# X-ray dose for a pore in SiCOH: density or contrast?

## Model and premises

A coherent plane wave of photon energy $E$ = 3 keV and wavelength $\lambda$ = 0.413 nm travels along $z$ and falls normally on a uniform, laterally unbounded film. One cubic pore, with edges along the axes, lies just below the entrance surface. We want the dose to the film at which the pore scatters on average $P$ = 25 photons.

The film is a model SiCOH dielectric, and the pore holds an organic residue. All four parameters below are assumed, so the results are the model's.

| Assumed parameter | Value |
|---|---|
| Pore side $d$ | 10 nm |
| Matrix electron density $n_m$ | 4.5 × 10²³ cm⁻³ |
| Residue electron density $n_p$ | 3.6 × 10²³ cm⁻³ |
| Matrix mass attenuation coefficient $\mu/\rho$ | 500 cm²/g |

Here $\mu$ is the linear attenuation coefficient and $\rho$ the mass density. The premises are:

- Scattering is weak (first Born approximation), and electrons scatter as free electrons with classical radius $r_e$. Absorption contrast is omitted.
- Since $d\gg\lambda$, we use the small-angle limit. The polarization factor is one, the scattering vector $\mathbf q$ has $q_z=0$, and $d\Omega=(\lambda/2\pi)^2\,dq_x\,dq_y$.
- Energy removed from the beam is deposited locally, so $\mu$ stands for energy absorption.

## The wrong attempt

**This attempt is wrong, and its result, Eq. (3), must not be used.**

**Step 1.** Add the waves from the electrons inside the pore. With $\operatorname{sinc}u=\sin u/u$, the amplitude is

$$A(\mathbf q)=-r_e\int_{\rm pore}n_p\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r=-r_en_pd^3\operatorname{sinc}\frac{q_xd}{2}\operatorname{sinc}\frac{q_yd}{2}.\tag{1}$$

**Step 2.** Integrate $|A|^2$ over solid angle. Each transverse direction supplies $\int_{-\infty}^{\infty}\operatorname{sinc}^2(qd/2)\,dq=2\pi/d$, so the cross-section is

$$\sigma_{\rm wrong}=r_e^2n_p^2d^6\left(\frac{\lambda}{2\pi}\right)^2\left(\frac{2\pi}{d}\right)^2=r_e^2\lambda^2n_p^2d^4.\tag{2}$$

**Step 3.** A photon fluence $\Phi$ deposits energy $\Phi E(1-e^{-\mu z})$ per unit area in a layer of areal mass $\rho z$. As $z\to0$, their ratio gives the surface dose $D=\Phi E\mu/\rho$. Scattering $P$ photons takes $\Phi=P/\sigma$, hence

$$D_{\rm wrong}=\frac{P\mu E}{\rho\,r_e^2\lambda^2n_p^2d^4}.\tag{3}$$

The wrong answer is 3.42 × 10⁸ Gy.

## The symptom

Equation (3) has the units of a dose, but it does not contain $n_m$. Two limits expose this.

Set $n_p=n_m$. The film is now uniform and there is no pore to see. Yet Eq. (3) promises $P$ photons from it at 2.19 × 10⁸ Gy.

Set $n_p=0$. An empty pore interrupts the film and distorts the transmitted wavefront. Yet Eq. (3) says that no finite dose reveals it.

## The faulty line

The fault is Eq. (1). Its integral covers the pore and drops the surrounding electrons, so it describes a cube of residue floating in vacuum. The matrix has a cube-shaped hole, and the wave scattered by that holed matrix interferes with the wave from the residue. The two amplitudes must be added before squaring.

## The mended derivation

Let $s(\mathbf r)$ be one inside the pore and zero elsewhere. Within the film the electron density is

$$n(\mathbf r)=n_m+\Delta n\,s(\mathbf r),\qquad \Delta n=n_p-n_m.$$

The uniform term has a Fourier transform proportional to $\delta(q_x)\delta(q_y)$, so it joins the undeflected beam. Away from that beam,

$$A(\mathbf q)=-r_e\,\Delta n\,d^3\operatorname{sinc}\frac{q_xd}{2}\operatorname{sinc}\frac{q_yd}{2}.$$

Steps 2 and 3 carry over with $\Delta n$ in place of $n_p$:

$$\sigma=r_e^2\lambda^2(\Delta n)^2d^4,\qquad\boxed{D=\frac{P\mu E}{\rho\,r_e^2\lambda^2(\Delta n)^2d^4}}\tag{4}$$

The fourth power arises because the forward intensity grows as $d^6$ while the solid angle of the diffraction pattern shrinks as $(\lambda/d)^2$. Halving $d$ therefore costs 16 times the dose. Both limits now behave: a uniform film gives no signal, and an empty pore needs a finite dose.

The phase of the transmitted wave gives a check. With refractive index $1-r_e\lambda^2n/2\pi$, a ray through the pore acquires a factor $e^{-i\varphi}$ relative to a neighboring ray, where $\varphi=r_e\lambda\,\Delta n\,d$ and waves vary as $e^{2\pi iz/\lambda}$. The scattered field is the difference between the two and occupies an area $d^2$, so

$$\sigma=d^2\left|e^{-i\varphi}-1\right|^2=4d^2\sin^2(\varphi/2).$$

For $|\varphi|\ll1$ this becomes $d^2\varphi^2$, which is the cross-section in Eq. (4). The filled pore has $|\varphi|$ = 0.00105 and meets that condition.

## Size of the error

Dividing Eq. (3) by Eq. (4) gives

$$\frac{D_{\rm wrong}}{D}=\left(\frac{n_p-n_m}{n_p}\right)^2.$$

The filled pore has $|\Delta n|$ = 9.0 × 10²² cm⁻³ and $\sigma$ = 1.10 × 10⁻⁴ nm². It needs **5.47 × 10⁹ Gy, which is 16 times the wrong estimate**.

An exposure planned with Eq. (3) would yield on average 1.6 scattered photons instead of 25. At that dose, a pore would need a side of 20 nm instead of 10 nm to reach the target count.

The direction of the error depends on the filling:

| Pore content | Wrong dose (Gy) | Mended dose (Gy) |
|---|---|---|
| Empty, $n_p=0$ | infinite | 2.19 × 10⁸ |
| $n_p=n_m/2$ | 8.75 × 10⁸ | 8.75 × 10⁸ |
| Assumed residue | 3.42 × 10⁸ | 5.47 × 10⁹ |
| $n_p=n_m$ | 2.19 × 10⁸ | infinite |

The slip overestimates the dose for $n_p<n_m/2$ and underestimates it for $n_p>n_m/2$. At $n_p=n_m/2$ the two formulas coincide because $|\Delta n|=n_p$, so a check at that filling would miss the fault.

Replacing $n_p$ by $\Delta n$ in going from Eq. (3) to Eq. (4) mirrors the dose curve about $n_p=n_m/2$, as the plot against $n_p/n_m$ shows for $P$ = 25, $d$ = 10 nm and $E$ = 3 keV, with the matrix held fixed. The wrong dose falls steadily as the pore fills, while the mended dose grows without bound as the contrast vanishes. At the assumed residue, $n_p/n_m$ = 0.80, the mended curve lies a factor of 16 above the wrong one.

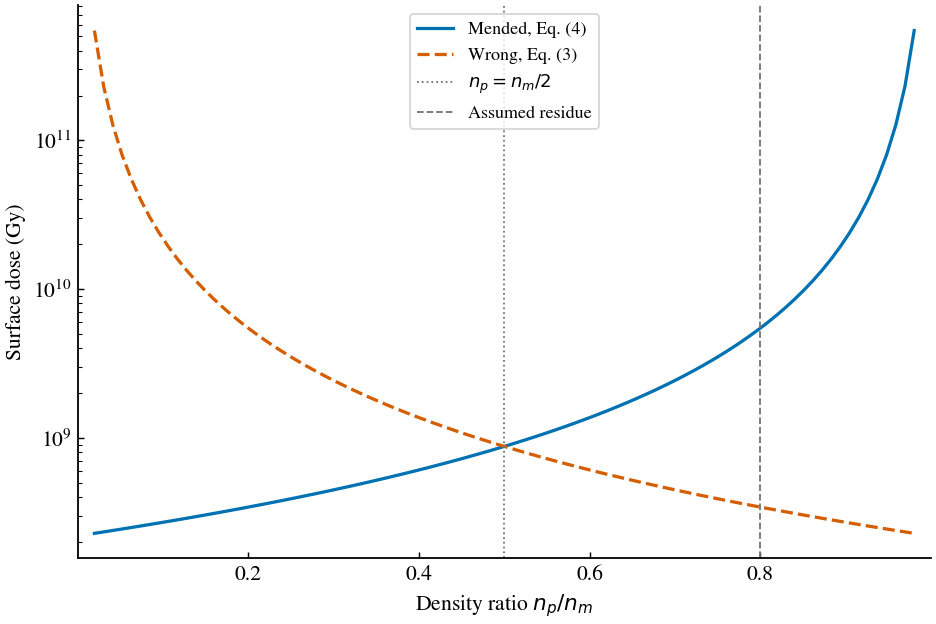

